Shear strain of indium bumps in a cooled hybrid array

An InGaAs-on-InP detector chip sits on a silicon readout chip, joined by indium bumps. Two bumps suffice to find their shear strain.

Premises. The chips stay flat and parallel at a fixed gap h. Each changes its in-plane size with temperature as if free, and bump forces do not deform it. The bumps are unstrained at T₀, and no outside in-plane force acts. Each bump is a linear shear spring with strain γ = |lateral offset|/h.

Let α = (1/L₀) dL/dT, with L₀ the length at T₀, and define

θ = ∫(α_detector − α_Si) dT, from T₀ to T.

STEP 1. Offsets
At T₀ the bumps stand at x = 0 and x = L, with stiffnesses k₁ and k₂. Measure each offset as detector pad minus silicon pad. If the first is u₁ = s, predict the second.

Answer: the detector spacing has changed by θL relative to the silicon spacing, so u₂ = s + θL.

STEP 2. Balance
The chips slide until the energy E = ½k₁s² + ½k₂(s + θL)² is least. If k₂ > k₁, which bump shears more?

Answer: setting dE/ds = 0 gives

u₁ = −k₂θL/(k₁ + k₂),  u₂ = k₁θL/(k₁ + k₂).

The softer bump, number 1, shears more.

STEP 3. Neutral point
Where is the offset s + θx zero, for θ ≠ 0?

Answer: at x₀ = k₂L/(k₁ + k₂), the stiffness-weighted centroid. The bump distances from it are r₁ = x₀ and r₂ = L − x₀, so both bumps obey

γ = |θ| r/h.

STEP 4. Numbers
Cool from T₀ = 300 K to 250 K. For silicon take 2.6 ppm/K (compiled value at 293 K, Kaye and Laby Online), held constant over this interval as a model assumption. For the detector chip take an assumed constant 4.5 ppm/K. Then θ = −9.50 × 10⁻⁵; the minus sign means that the detector shrinks more.

Let L = 10 mm and h = 10 µm, with an assumed ratio k₂/k₁ = 3. Predict the signs of the offsets before reading on.

Bump 1: u₁ = 712 nm, r₁ = 7.50 mm, γ₁ = 0.0712
Bump 2: u₂ = −238 nm, r₂ = 2.50 mm, γ₂ = 0.0238

Both detector pads move inward relative to their silicon pads.

STEP 5. The general statement
Now take any planar set of bumps with equal heights and direction-independent stiffnesses kᵢ. Let ρᵢ be their positions from the stiffness-weighted centroid, w the offset there, and φ the relative rotation. With a = 1 + ∫α_detector dT and b = 1 + ∫α_Si dT, both positive, the energy is

E = ½|w|² Σkᵢ + ½[(a − b)² + 2ab(1 − cos φ)] Σkᵢ|ρᵢ|².

Which w and φ minimise it?

Answer: w = 0 and φ = 0. Since a − b = θ, each bump has γᵢ = |θ||ρᵢ|/h, the same law as for two bumps.

STEP 6. Size limit
For a permitted strain γₚ, every bump must satisfy r ≤ γₚh/|θ|. In the two-bump model with k₂ ≥ k₁, bump 1 sets the limit:

L ≤ (1 + k₁/k₂) γₚh/|θ|.

For γₚ = 0.05, does the pair above pass?

Answer: no. The model permits L up to 7.02 mm, less than the chosen 10 mm. With equal stiffnesses the limit would be 10.5 mm, and the same pair would pass.

The strains of the two bumps are compared with the permitted strain γₚ = 0.05 as k₂/k₁ varies, with L = 10 mm, h = 10 µm and θ = −9.50 × 10⁻⁵ held fixed. Whenever the stiffnesses differ, the softer bump shears more. Both strains stay within the limit only in a narrow range around equal stiffnesses.

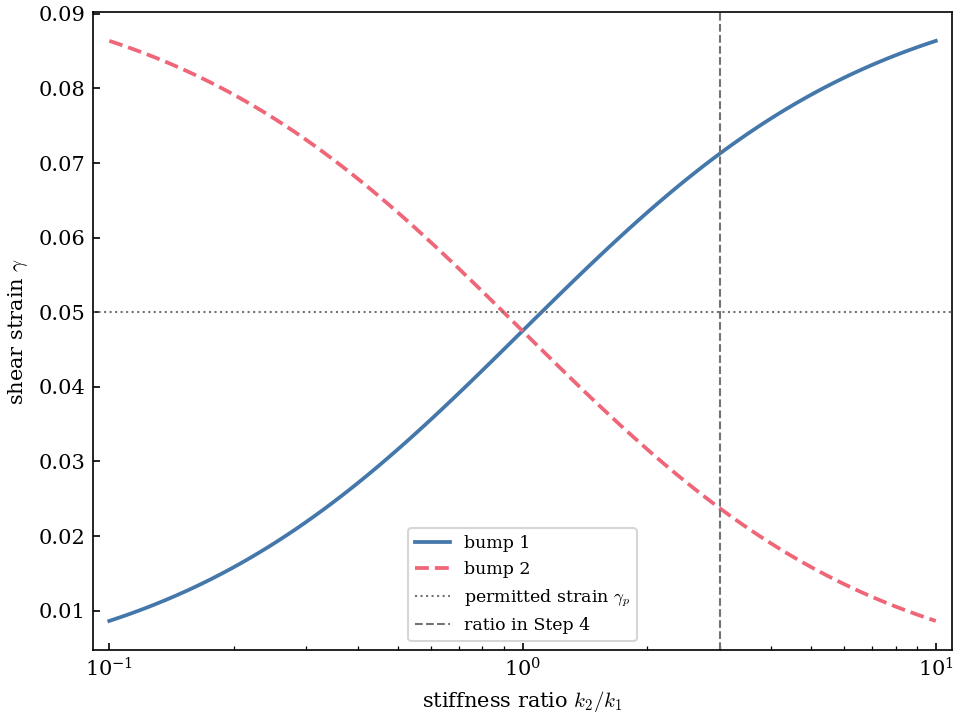

